\textbf{Question.} Electrons leak from the gate edge onto unpassivated AlGaN and hop along the surface with mobility $\mu_s$ = 10⁻⁶ cm$^2$/(V\,s). If they are the surface's only carriers, how does the virtual gate spread, and what limits its sharp front?

\textbf{Answer.} Let $V\ge0$ be the drop in surface potential caused by the injected electrons, relative to a 2DEG at uniform potential. For a barrier of thickness $d$ and permittivity $\varepsilon$, the local charge magnitude is $CV$ with $C=\varepsilon/d$. Drift flux $-\mu_sCVV_x$ and charge conservation give
\begin{equation}
V_t=\mu_s(VV_x)_x,\qquad V(0,t)=V_0,\quad V(x,0)=0 .
\end{equation}
$C$ cancels. The one length available is $\sqrt{\mu_sV_0t}$, so $x_f=\eta\sqrt{\mu_sV_0t}$.

\textbf{The coefficient.} Put $V=V_0\eta^2g(s)$ with $s=1-x/x_f$. Then
\begin{equation}
(gg')'=\tfrac12(1-s)g',\quad g(0)=0,\quad g(1)=\eta^{-2}.
\end{equation}
Matching powers of $s$, with nonzero slope at the front, gives
\begin{equation}
g=\frac s2-\frac{s^2}8+\frac{s^3}{144}+\frac{s^4}{1152}+\dots
\end{equation}
Summing through $s^8$ yields $\eta$ = 1.616.

\textbf{Small and large $V_0$.} Add diffusion through the Einstein relation, with $V_T=k_BT/q$:
\begin{equation}
V_t=\mu_s[(V+V_T)V_x]_x .
\end{equation}
Multiply by $x$ and integrate, with $V$ decaying rapidly at infinity. The depth $X$, defined by $X^2=(2/V_0)\int_0^\infty xV\,dx$, obeys
\begin{equation}
X^2=\mu_st\,(V_0+2V_T).
\end{equation}
Hence
\begin{equation}
X\simeq\begin{cases}\sqrt{\mu_sV_0t}\,(1+V_T/V_0), & V_0\gg V_T\\ \sqrt{2\mu_sV_Tt}\,(1+V_0/4V_T), & V_0\ll V_T\end{cases}
\end{equation}
The two terms in $X^2$ are equal at $V_0=2V_T$. For $V_0\gg V_T$, a front of speed $v=x_f/2t$ satisfies $\mu_s(V+V_T)V_x=-vV$ to leading order. Where $V\ll V_T$ it ends in an exponential toe of length
\begin{equation}
\ell=\frac{\mu_sV_T}{v}=\frac{2V_T}{\eta^2V_0}\,x_f .
\end{equation}

\textbf{Short times.} With air above and a conducting 2DEG below, surface charge $\sigma_k$ of wavenumber $k$ gives
\begin{equation}
V_k=\frac{\sigma_k}{k(\varepsilon_0+\varepsilon\coth kd)}=\frac{\sigma_kd}{\varepsilon}\left(1-\frac{\varepsilon_0}{\varepsilon}kd+\dots\right).
\end{equation}
For $kd\gg1$ this becomes $\sigma_k/[k(\varepsilon_0+\varepsilon)]$, which is nonlocal. Setting $x_f=d$ gives the crossover scale $t_d=d^2/(\eta^2\mu_sV_0)$.

\textbf{Long times.} Let a drain contact hold $V(L)=0$, and neglect $V_T$. The front arrives at $t_L=L^2/(\eta^2\mu_sV_0)$. The steady state is $V_s=V_0\sqrt{1-x/L}$. Linearising $V^2=V_s^2+h(x)e^{-\lambda t}$ gives $-\lambda h=\mu_sV_sh''$. With $u=1-x/L$, the slowest mode is
\begin{equation}
h\propto\sqrt u\,J_{2/3}(j\,u^{3/4}),\qquad \lambda=\frac{9j^2}{16}\frac{\mu_sV_0}{L^2},
\end{equation}
where $j$ = 3.376 is the first positive zero of $J_{2/3}$.

\textbf{Numbers.} Take 300 K and assumed values $V_0$ = 10 V, $d$ = 20 nm and $L$ = 5 $\mu$m.

\begin{tabular}{ll}
$x_f$ at 1 ms & 1.62 $\mu$m\\
$\ell$ at 1 ms & 3.20 nm\\
Thermal correction $V_T/V_0$ & 0.26\,\%\\
Crossover $V_0=2V_T$ & 51.7 mV\\
$t_d$ & 0.153 $\mu$s\\
$t_L$ & 9.57 ms\\
$1/\lambda$ & 3.90 ms
\end{tabular}

In this model $\ell<d$ even when the front reaches the drain. The local-capacitance equation therefore does not resolve the toe, and its prediction of a sharp front can be trusted only on scales much longer than $d$.

The virtual gate spreads with a sharp front that advances by equal steps between the three times shown, as $x_f\propto\sqrt t$ requires, and the steady profile lies above the spreading ones. The curves are $V(x)$ from the local-capacitance equation with $V_T$ neglected, for $\mu_s$ = 10⁻⁶ cm$^2$/(V\,s), $V_0$ = 10 V and a drain at $L$ = 5 $\mu$m.

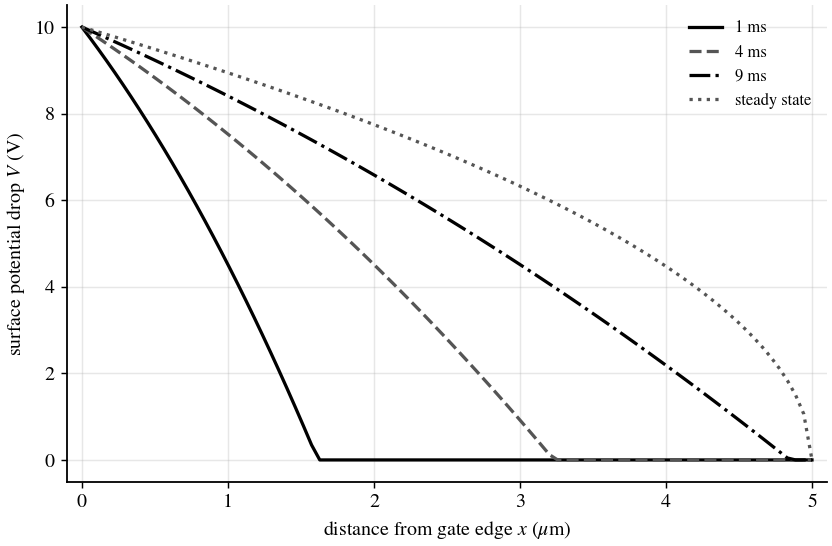

